# Breathing modes of a five-layer film: comments on what shifts the lines

**The result under comment.** A film consists of $N$ rigid layers, each of areal mass density $M$. Neighbouring layers are joined by a linear force constant $K$ per area, and both outer faces are free. Its interlayer modes have the angular frequencies

$$\omega_j=2\sqrt{\frac{K}{M}}\,\sin\frac{j\pi}{2N},\qquad j=1,\dots,N-1 .$$

For breathing modes the layers move along the film normal, and $K$ is the constant for that motion. Wavenumbers are $\tilde\nu=\omega/(2\pi c)$.

**The question.** A free five-layer model film of the black phosphorus kind is altered in one respect at a time. How do its breathing lines respond if

- (a) a sixth layer is added,
- (b) every interface becomes stiffer by 10 %,
- (c) one outer layer takes up extra mass equal to 5 % of $M$,
- (d) a single interface becomes softer by 10 %,
- (e) one outer layer is bonded to a rigid support?

**On the numbers of the model.** The atomic mass of phosphorus is entered as 30.974 amu. An assumed 27 atoms per nm² in each layer gives $M=$ 1.39 × 10⁻⁶ kg/m². The force constant is assumed to be $K=$ 10²⁰ N/m³. The prefactor $2\sqrt{K/M}$ then corresponds to 90.1 cm⁻¹, and the four breathing modes lie at 27.8, 53.0, 72.9 and 85.7 cm⁻¹. These wavenumbers belong to the model.

## Comments on the formula

**On "free": where the ends enter.** Let $u_n$ be the displacement of layer $n$. An inner layer obeys

$$M\ddot u_n=K(u_{n+1}-2u_n+u_{n-1}).$$

An outer layer lacks one neighbour. The same equation holds for it if fictitious layers are added with $u_0=u_1$ and $u_{N+1}=u_N$, because the added bonds are then unstretched and exert no force.

The trial form $u_n=\cos[\theta(n-\tfrac12)]$ satisfies the first end condition by symmetry. The second requires

$$u_{N+1}-u_N=-2\sin(N\theta)\sin(\theta/2)=0,$$

so $\theta=j\pi/N$. Inserting the trial form into the equation of motion gives

$$u_{n+1}-2u_n+u_{n-1}=-4\sin^2(\theta/2)\,u_n ,$$

and hence $\omega_j^2=4\,\frac{K}{M}\sin^2(j\pi/2N)$.

**On the range of $j$.** The values $j=0,\dots,N-1$ give $N$ different frequencies, since the sine rises on the interval from $0$ to $\pi/2$. A system of $N$ coordinates has $N$ modes, so the list is complete. The value $j=0$ is a translation of the whole film at zero frequency, which leaves $N-1$ vibrations. The value $j=N$ gives $u_n=\cos[\pi(n-\tfrac12)]=0$ for every layer and is no mode.

**On which modes appear in Raman scattering.** Let the film have an inversion centre that sends layer $n$ to layer $N+1-n$. Inversion also reverses the displacement vector, so the pattern becomes

$$-u_{N+1-n}=(-1)^{j+1}u_n .$$

Modes with odd $j$ are even under inversion, and modes with even $j$ are odd. The polarisability tensor is unchanged by inversion, so its first derivative along an odd coordinate vanishes. First-order dipole Raman scattering is therefore restricted by parity to $j=1,3,5,\dots$.

For five layers these are $j=1$ and $j=3$. Four layers also have $j=1$ and $j=3$, so the number of permitted lines does not tell four layers from five.

**On what does count the layers.** With $\sin3x=3\sin x-4\sin^3x$, the ratio of the first two permitted lines is

$$r=\frac{\omega_3}{\omega_1}=3-4\sin^2\frac{\pi}{2N},\qquad
N=\frac{\pi}{2\arcsin\!\left(\tfrac12\sqrt{3-r}\right)}.$$

The film must have at least four layers for the mode $j=3$ to exist. Both $K$ and $M$ have cancelled. The ratio is 2.618 for five layers and 2.732 for six. A single line of known $j$ gives $N$ if $K/M$ is known; two identified lines give it without that knowledge.

**On shear modes.** If the interlayer force for motion along an in-plane axis is also linear, limited to nearest neighbours and uncoupled from the other directions, the same equations hold with the shear constant for that axis in place of $K$. The frequencies scale with the square root of that constant, while $r$ and the parity rule stay the same.

## Two tools for predicting a response

**On the sign.** Let interface $m$ have constant $K_m$ and layer $n$ mass density $M_n$. The squared frequencies are the stationary values of

$$\frac{\sum_m K_m(u_{m+1}-u_m)^2}{\sum_n M_nu_n^2}.$$

By the min–max theorem, raising a force constant lowers none of the frequencies, taken in ascending order. Raising a mass raises none of them. These signs hold for changes of any size, provided that the number of layers is fixed.

**On the size.** Write the mode equation as $\mathsf K u=\omega^2\mathsf M u$, with symmetric matrices. Vary it to first order and multiply from the left by $u^{\mathsf T}$. The term containing $\delta u$ drops out, because $u^{\mathsf T}(\mathsf K-\omega^2\mathsf M)=0$. What remains is

$$\delta(\omega^2)=\frac{u^{\mathsf T}(\delta\mathsf K-\omega^2\delta\mathsf M)u}{u^{\mathsf T}\mathsf M u}.$$

Dividing by $\omega^2$ and using $u^{\mathsf T}\mathsf Ku=\omega^2u^{\mathsf T}\mathsf Mu$ turns this into a rule about energy shares:

$$\frac{\delta\omega_j}{\omega_j}=\frac12\left(\sum_m s_m\frac{\delta K_m}{K}-\sum_n t_n\frac{\delta M_n}{M}\right).$$

Here $s_m$ is the fraction of the mode's elastic energy stored in interface $m$, and $t_n$ is the fraction of its kinetic energy carried by layer $n$. For the uniform film and $1\le j\le N-1$,

$$s_m=\frac2N\sin^2\frac{jm\pi}{N},\qquad t_n=\frac2N\cos^2\frac{j(n-\frac12)\pi}{N}.$$

The factor $2/N$ comes from $\sum_n\cos^2[j(n-\tfrac12)\pi/N]=N/2$. Likewise $\sum_m\sin^2(jm\pi/N)=N/2$, so each set of shares adds up to one.

## The responses

**(a) A sixth layer.** *Reasoning.* The new layer brings both mass and a spring, so the sign rule for a fixed number of layers does not settle the matter. Add the layer in two steps. While it is loose, the film has two modes at zero frequency and its old vibrations. Joining it adds one spring, a positive change of rank one. Such a change raises each ordered squared frequency at most to the next one in the old list. The second zero thus becomes the new $j=1$ mode and cannot pass the old one. The same holds for each higher index, and one further mode appears at the top.

For the size, replace the sine by its argument. Then $\omega_1\propto1/N$, and the lowest line should change by the fraction $N/(N+1)-1$ with $N=5$, which is −16.7 %.

*Calculation.* The full sine gives −16.2 % for $j=1$ and −12.6 % for $j=3$. The film gains a third parity-permitted line, $j=5$, at 87.0 cm⁻¹.

**(b) Stiffer interfaces throughout.** *Reasoning.* All frequencies rise. The elastic shares add up to one, so each line should rise by half the relative change of $K$, that is by 5 %.

*Calculation.* The square root gives $\sqrt{1+\delta K/K}-1=$ 4.88 % for every line. The ratio $r$ is unchanged.

This separates stiffness from thickness. A five-layer film would imitate the lowest line of six layers if $K$ changed by −29.8 %, but its ratio would still be that of five layers.

**(c) Extra mass on one outer layer.** The extra mass is taken to move rigidly with layer 1 and to add no spring. *Reasoning.* No frequency can rise. The kinetic share of layer 1 is $\tfrac2N\cos^2(j\pi/2N)$, which is 36.2 % for $j=1$ and 13.8 % for $j=3$. The lowest line should therefore react more strongly. Half the share times the relative extra mass predicts −0.905 % and −0.345 %.

*Calculation.* Diagonalising the loaded five-layer chain gives −0.889 % and −0.326 %. The difference from the prediction consists of the higher orders in the extra mass.

**(d) One softer interface.** *Reasoning.* No frequency can rise. The size depends on where the soft interface lies. Between layers 2 and 3, the elastic share is $\tfrac2N\sin^2(2j\pi/N)$, and the predictions are −1.81 % for $j=1$ and −0.691 % for $j=3$. Between layers 1 and 2, the share is $\tfrac2N\sin^2(j\pi/N)$, and the two predictions change places.

*Calculation.* Diagonalisation gives these shifts:

| Soft interface | $j=1$ | $j=3$ |
|---|---|---|
| layers 1 and 2 | −0.777 % | −1.82 % |
| layers 2 and 3 | −1.98 % | −0.774 % |

If the lowest line has the larger relative shift, the soft interface is an inner one; if the $j=3$ line has it, the interface is next to a face. The shifts do not tell which of the two faces, because reversing the order of the layers leaves the frequencies unchanged.

**(e) A rigid support.** Let the bond between layer 1 and the support have the assumed constant $K$, the same as an interface.

*Reasoning.* A spring has been added at a fixed number of layers, so no ordered frequency can fall. Yet the lowest line of the spectrum moves down. The former translation now stretches the new bond and becomes a vibration, which enters below the old $j=1$ line.

A mirror argument gives the size. Consider a free film of $2N+1$ layers in a mode with odd $j$. Its middle layer, $n=N+1$, has $u_n=\cos(j\pi/2)=0$ and stays at rest. Each half therefore moves as $N$ layers bonded to a rigid wall through $K$. The values $j=1,3,\dots,2N-1$ supply $N$ different frequencies, which are all the modes of the supported film:

$$\omega_p=2\sqrt{\frac KM}\,\sin\frac{(2p-1)\pi}{2(2N+1)},\qquad p=1,\dots,N .$$

Five supported layers thus vibrate at the frequencies of the odd modes of eleven free layers. With the sine replaced by its argument, the new lowest line should lie at $N/(2N+1)$ times the old one, a factor of 0.455. The old $j=1$ mode, now $p=2$, should move to $3N/(2N+1)$ times its former frequency, a factor of 1.36.

*Calculation.* The lowest line lies at 12.8 cm⁻¹, which is 0.461 times the old lowest line. The old $j=1$ mode has moved to 37.4 cm⁻¹, a change of 34.4 %.

**On a weak support.** If the bond constant $K_s$ is much smaller than $K$, the former translation has $u_n$ equal for all layers. The first-order formula for $\delta(\omega^2)$ gives $\omega^2=K_s/(NM)$. This frequency grows as the square root of $K_s$, whereas the squared frequencies of the other modes shift in proportion to $K_s$ from nonzero values.

The former translation rises steeply from zero and then falls behind the weak-support formula, which at $K_s=K$ gives 20.1 cm⁻¹ instead of 12.8 cm⁻¹. The former $j=1$ line starts at its free value of 27.8 cm⁻¹ and climbs to 37.4 cm⁻¹. Plotted are the two lowest lines of the supported five-layer film against $K_s/K$, with $K$ and $M$ held at the values of the model, together with the formula $\omega^2=K_s/(NM)$.

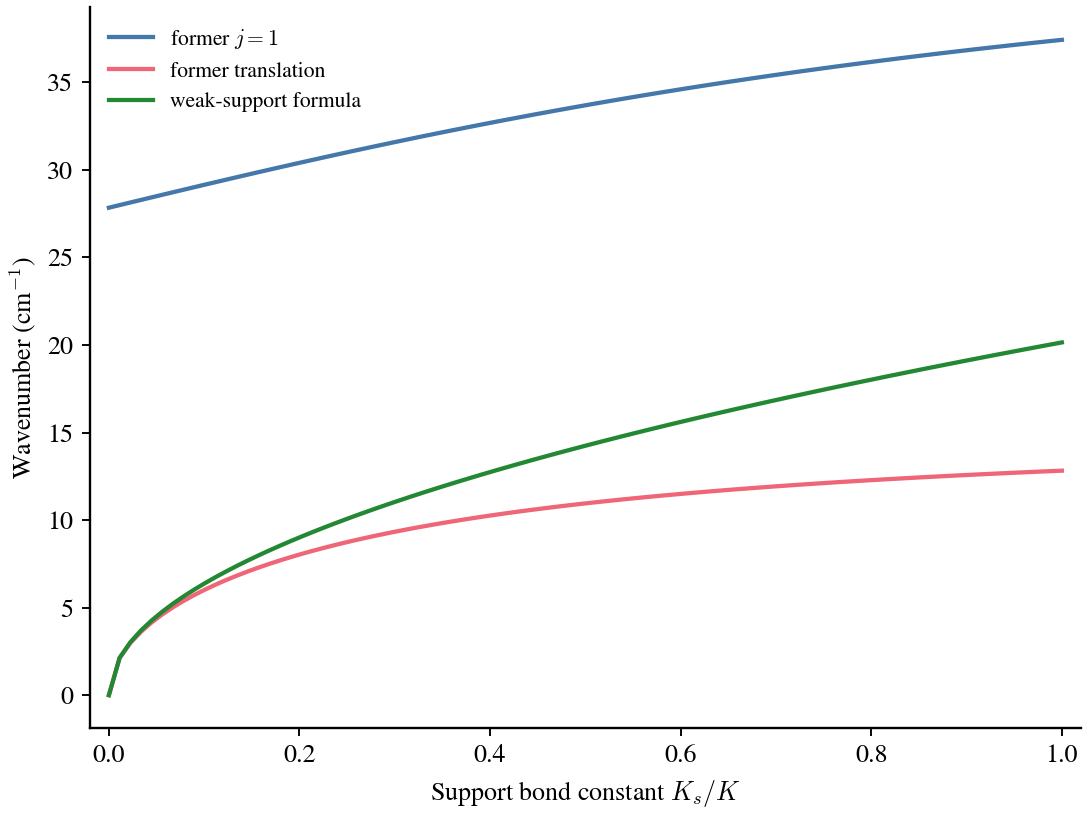

## Comments on reading the altered spectrum

**On the layer count after a change.** Put the altered lines into the formula for $N$ as if the film were uniform and free:

| Film | $j=1$ (cm⁻¹) | $j=3$ (cm⁻¹) | $r$ | $N$ from $r$ |
|---|---|---|---|---|
| five layers, unaltered | 27.8 | 72.9 | 2.618 | 5 |
| (a) six layers | 23.3 | 63.7 | 2.732 | 6 |
| (b) all interfaces stiffer | 29.2 | 76.5 | 2.618 | 5 |
| (c) one outer layer heavier | 27.6 | 72.7 | 2.633 | 5.10 |
| (d) interface 1–2 softer | 27.6 | 71.6 | 2.590 | 4.82 |
| (d) interface 2–3 softer | 27.3 | 72.3 | 2.650 | 5.23 |

For the changes (b) to (d) the result still rounds to five.

**On the count for the supported film.** If its two lowest lines are taken for $j=1$ and $j=3$ of a free film, their ratio is 2.919 and the formula returns $N=$ 11. This is the $2N+1$ of the mirror argument, so the boundary condition has to be settled before the layers are counted.

**On parity after a change.** Changes (a) and (b) keep the inversion centre, and the restriction to odd $j$ remains. Changes (c), (d) and (e) treat the two halves of the film differently and remove the centre. Parity then no longer forbids the lines that descend from even $j$. In the five-layer film, lines near the former $j=2$ and $j=4$ positions become permitted under (c) and (d), so the lines must be assigned to their modes before $r$ is formed.